## Long-range wavefunction, short-range density functional: energy and response

Atomic units are used: lengths in $a_0$, energies in $E_\mathrm h$, and the separation parameter $\mu$ in $a_0^{-1}$. Orbitals are real, ground states are nondegenerate, and the minima below are taken to be attained.

### Variational principle

Split the electron repulsion with
$$\hat W^{\mathrm{lr}}=\sum_{i<j}\frac{\operatorname{erf}(\mu r_{ij})}{r_{ij}},\qquad F^{\mathrm{lr}}[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W^{\mathrm{lr}}|\Psi\rangle .$$
Let $F[n]$ be the same minimum with the full repulsion, and define $E^{\mathrm{sr}}_{\mathrm{Hxc}}[n]=F[n]-F^{\mathrm{lr}}[n]$. Then
$$\min_\Psi\left\{\langle\Psi|\hat T+\hat V+\hat W^{\mathrm{lr}}|\Psi\rangle+E^{\mathrm{sr}}_{\mathrm{Hxc}}[n_\Psi]\right\}=\min_n\left\{F[n]+\int v\,n\,d\mathbf r\right\}=E_0 .$$
The first equality follows by minimising at fixed density first. It holds for each $\mu>0$, so $E_0$ does not depend on $\mu$.

Restricting $\Psi$ to one determinant gives $E_{\mathrm{RSH}}\ge E_0$. For a differentiable short-range functional, the minimising determinant $\Phi_0$ obeys
$$\left[-\tfrac12\nabla^2+v+\hat v^{\mathrm{lr}}_{\mathrm{HF}}+v^{\mathrm{sr}}_{\mathrm{Hxc}}\right]\varphi_k=\varepsilon_k\varphi_k ,$$
where $\hat v^{\mathrm{lr}}_{\mathrm{HF}}$ contains the Hartree and exchange terms of $\hat W^{\mathrm{lr}}$.

### Second-order energy

Let $\hat V^{\mathrm{lr}}_{\mathrm{HF}}$ be the sum of $\hat v^{\mathrm{lr}}_{\mathrm{HF}}$ over electrons, fixed at $\Phi_0$, and let $\hat P=\hat W^{\mathrm{lr}}-\hat V^{\mathrm{lr}}_{\mathrm{HF}}$. Define
$$E^\lambda=\min_\Psi\left\{\langle\hat T+\hat V+\hat V^{\mathrm{lr}}_{\mathrm{HF}}+\lambda\hat P\rangle+E^{\mathrm{sr}}_{\mathrm{Hxc}}[n_\Psi]\right\},$$
with $\Phi_0$ as the stable minimum at $\lambda=0$. At $\lambda=1$ this is $E_0$, and the orders zero and one add up to $E_{\mathrm{RSH}}$.

Put $\Psi=\Phi_0+\lambda\chi+\dots$ with $\chi\perp\Phi_0$. Let $\hat H_0$ be the sum of the one-electron operators in the RSH equation, with $\hat H_0\Phi_0=\mathcal E_0\Phi_0$. The term in $\lambda^2$ is
$$E^{(2)}=\min_\chi\left\{\langle\chi|\hat H_0-\mathcal E_0|\chi\rangle+2\langle\chi|\hat P|\Phi_0\rangle+\tfrac12\iint f^{\mathrm{sr}}_{\mathrm{Hxc}}(\mathbf r,\mathbf r')\,n_1(\mathbf r)\,n_1(\mathbf r')\,d\mathbf r\,d\mathbf r'\right\},$$
where $n_1=2\langle\Phi_0|\hat n|\chi\rangle$ and $f^{\mathrm{sr}}_{\mathrm{Hxc}}$ is the second functional derivative.

- The density operator is a one-electron operator, so $n_1$ depends on the singles in $\chi$ alone.
- For a single excitation, $\langle\Phi_i^a|\hat W^{\mathrm{lr}}|\Phi_0\rangle=\langle a|\hat v^{\mathrm{lr}}_{\mathrm{HF}}|i\rangle$. Hence $\langle\Phi_i^a|\hat P|\Phi_0\rangle=0$.

The singles have no source and, by stability, vanish at the minimum. The kernel term vanishes with them. Minimising over each double gives, in spin orbitals,
$$E^{(2)}=-\sum_{i<j}\sum_{a<b}\frac{\left|\langle ij|ab\rangle^{\mathrm{lr}}-\langle ij|ba\rangle^{\mathrm{lr}}\right|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$
This is the MP2 formula with erf integrals and RSH orbitals.

### A model dimer of the Be₂ type

Each atom carries a doubly occupied s orbital and three empty p orbitals, all with the Gaussian factor $e^{-\zeta r^2}$. In the long-range integrals, products of orbitals on different atoms are set to zero. The assumed parameters are $\zeta=$ 0.1 $a_0^{-2}$, an orbital gap $\Delta=\varepsilon_p-\varepsilon_s=$ 0.35 $E_\mathrm h$, and a near-minimum separation $R=$ 4.6 $a_0$. The reference choice is $\mu=$ 0.5 $a_0^{-1}$. The results belong to this model.

The transition density $s\,p_a$ is a Gaussian dipole density with moment $d=1/(2\sqrt\zeta)$. Two unit Gaussian charges of exponent $2\zeta$ interact through $\operatorname{erf}(\nu R)/R$, where
$$\frac1{\nu^2}=\frac1{\mu^2}+\frac1\zeta .$$
Differentiating once at each centre gives the dipole integrals. Four spin combinations contribute for each pair of p directions, so the interatomic part of $E^{(2)}$ is
$$U=-\frac{4d^4A(x)}{(\Delta_A+\Delta_B)R^6},\qquad x=\nu R,$$
$$A=(2g-u)^2+2g^2,\quad g=\operatorname{erf}x-\frac{2x}{\sqrt\pi}e^{-x^2},\quad u=x\frac{dg}{dx}=\frac{4x^3}{\sqrt\pi}e^{-x^2}.$$

As $R\to\infty$ at fixed $\mu$, $A\to6$ and $U\to-C_6/R^6$. The identity
$$\frac1{a+b}=\frac2\pi\int_0^\infty\frac{ab\,d\omega}{(a^2+\omega^2)(b^2+\omega^2)}\qquad(a,b>0)$$
then yields
$$C_6=\frac3\pi\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega,\qquad \alpha_A(i\omega)=\frac{4d^2\Delta_A}{\Delta_A^2+\omega^2}.$$
These are uncoupled polarisabilities, built from RSH orbitals and orbital energies. For the model, $C_6=$ 214 $E_\mathrm h a_0^6$.

### Question

How does the attraction $|U|$ respond if one quantity is changed and the others, including $\zeta$, stay fixed?

1. $\mu$ rises from 0.5 to 0.6 $a_0^{-1}$.
2. $R$ rises from 4.6 to 5.0 $a_0$.
3. The gap of one atom rises from 0.35 to 0.42 $E_\mathrm h$.
4. $\mu$ rises as in case 1, but for a dimer held at $R=$ 12 $a_0$.

### Prediction by reasoning

**Separation parameter.** A larger $\mu$ passes more of the repulsion to the wavefunction and raises $\nu$. The sign follows from
$$x\frac{dA}{dx}=2u\left[4x^2g-(2x^2-1)u\right].$$
The series $g\,e^{x^2}=\frac4{\sqrt\pi}\left(\frac{x^3}3+\frac{2x^5}{15}+\dots\right)$ has positive coefficients. The bracket is therefore at least $\frac{4x^3}{\sqrt\pi}e^{-x^2}\left(1-\frac23x^2+\frac8{15}x^4\right)$, which is positive because the quadratic in $x^2$ has a negative discriminant. Thus $|U|$ grows. With $k=d\ln A/d\ln x$, the local exponent is
$$\frac{\partial\ln|U|}{\partial\ln\mu}=\frac{k\,\zeta}{\zeta+\mu^2}.$$

**Distance.** Stretching lowers $R^{-6}$ but raises $A$. The net exponent is $-(6-k)$, with
$$(6-k)A=36g^2-(24+8x^2)gu+(4+4x^2)u^2 .$$
As a quadratic in $g$, this has discriminant $64x^2(x^2-3)u^2$, so it is positive for $0<x^2<3$. The stretch in case 2 stays in that range. The attraction falls, but more slowly than $R^{-6}$ because $k>0$.

**Gap of one atom.** The denominator grows, so $|U|$ falls. Starting from equal gaps, the exponent is $-\frac12$, since one atom supplies half of the denominator.

**Separation parameter at large distance.** The sign is that of case 1. The exponent contains $u\propto x^3e^{-x^2}$, so the response dies out as $R$ grows and $C_6$ keeps no explicit dependence on $\mu$.

### Calculation

At the reference point, $x=$ 1.23, $k=$ 4.04 and $U=$ −86.0 meV. The exponent for $\mu$ is 1.15, and that for $R$ is −1.96. The estimates below extend each local exponent $s$ as a power law, $|U|\propto q^s$, where $q$ is the changed quantity. The full values use the formula for $U$.

| Case | Sign for $\lvert U\rvert$ | Estimated change (%) | Full change (%) | New $U$ (meV) |
|---|---|---:|---:|---:|
| 1: larger $\mu$ | rises | 23.4 | 20.2 | −103 |
| 2: larger $R$ | falls | −15.1 | −15.2 | −72.9 |
| 3: one larger gap | falls | −8.71 | −9.09 | −78.1 |
| 4: larger $\mu$, distant atoms | rises | 0.182 | 0.113 | −1.95 |

A pure $R^{-6}$ law would give −39.4 % in case 2. In case 4 the change is measured from $U=$ −1.95 meV at the same distance.

The growth with $\mu$ has a ceiling. As $\mu\to\infty$, $\nu\to\sqrt\zeta$, and at the reference distance $U$ tends to −168 meV. The finite extent of the transition densities still damps this full-repulsion limit.

A larger $\mu$ lifts the curve at the near-minimum distance, but at $R=$ 12 $a_0$ all three curves have practically merged close to 1. Plotted is the damping factor $|U|R^6/C_6=A/6$ against $R$ for $\mu=$ 0.5 and 0.6 $a_0^{-1}$ and for $\mu\to\infty$, with $\zeta=$ 0.1 $a_0^{-2}$ and both gaps equal to 0.35 $E_\mathrm h$.

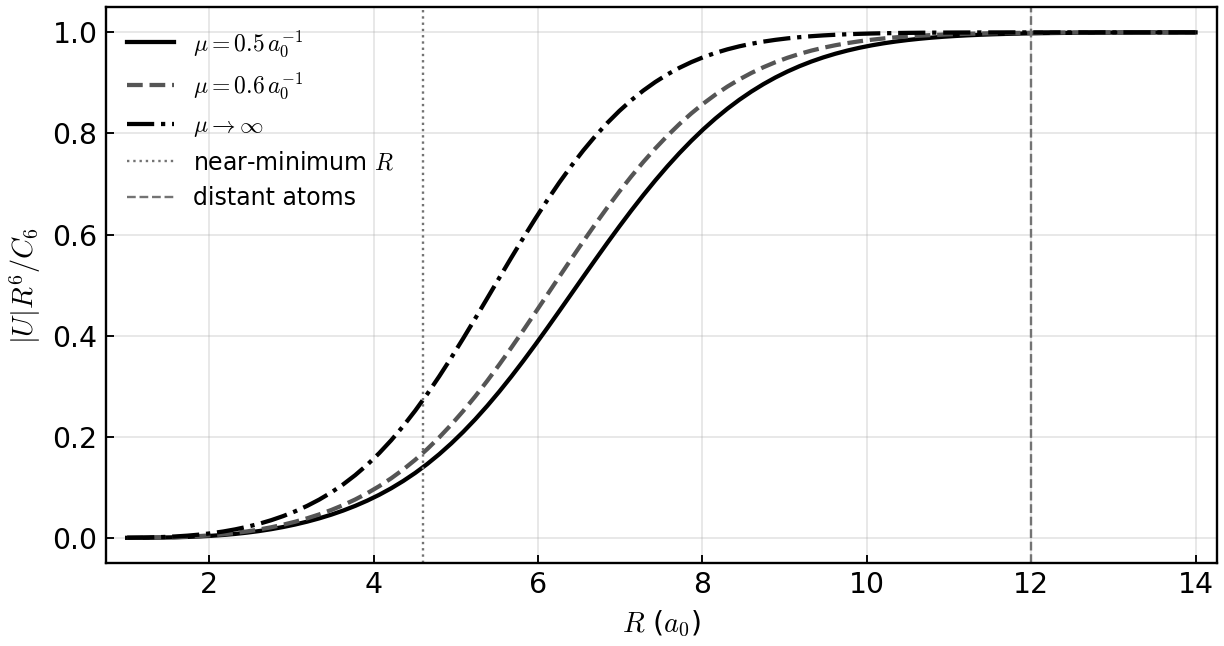

The rise in case 1 belongs to one contribution at fixed orbitals and gaps. The exact minimum $E_0$ has zero response to $\mu$.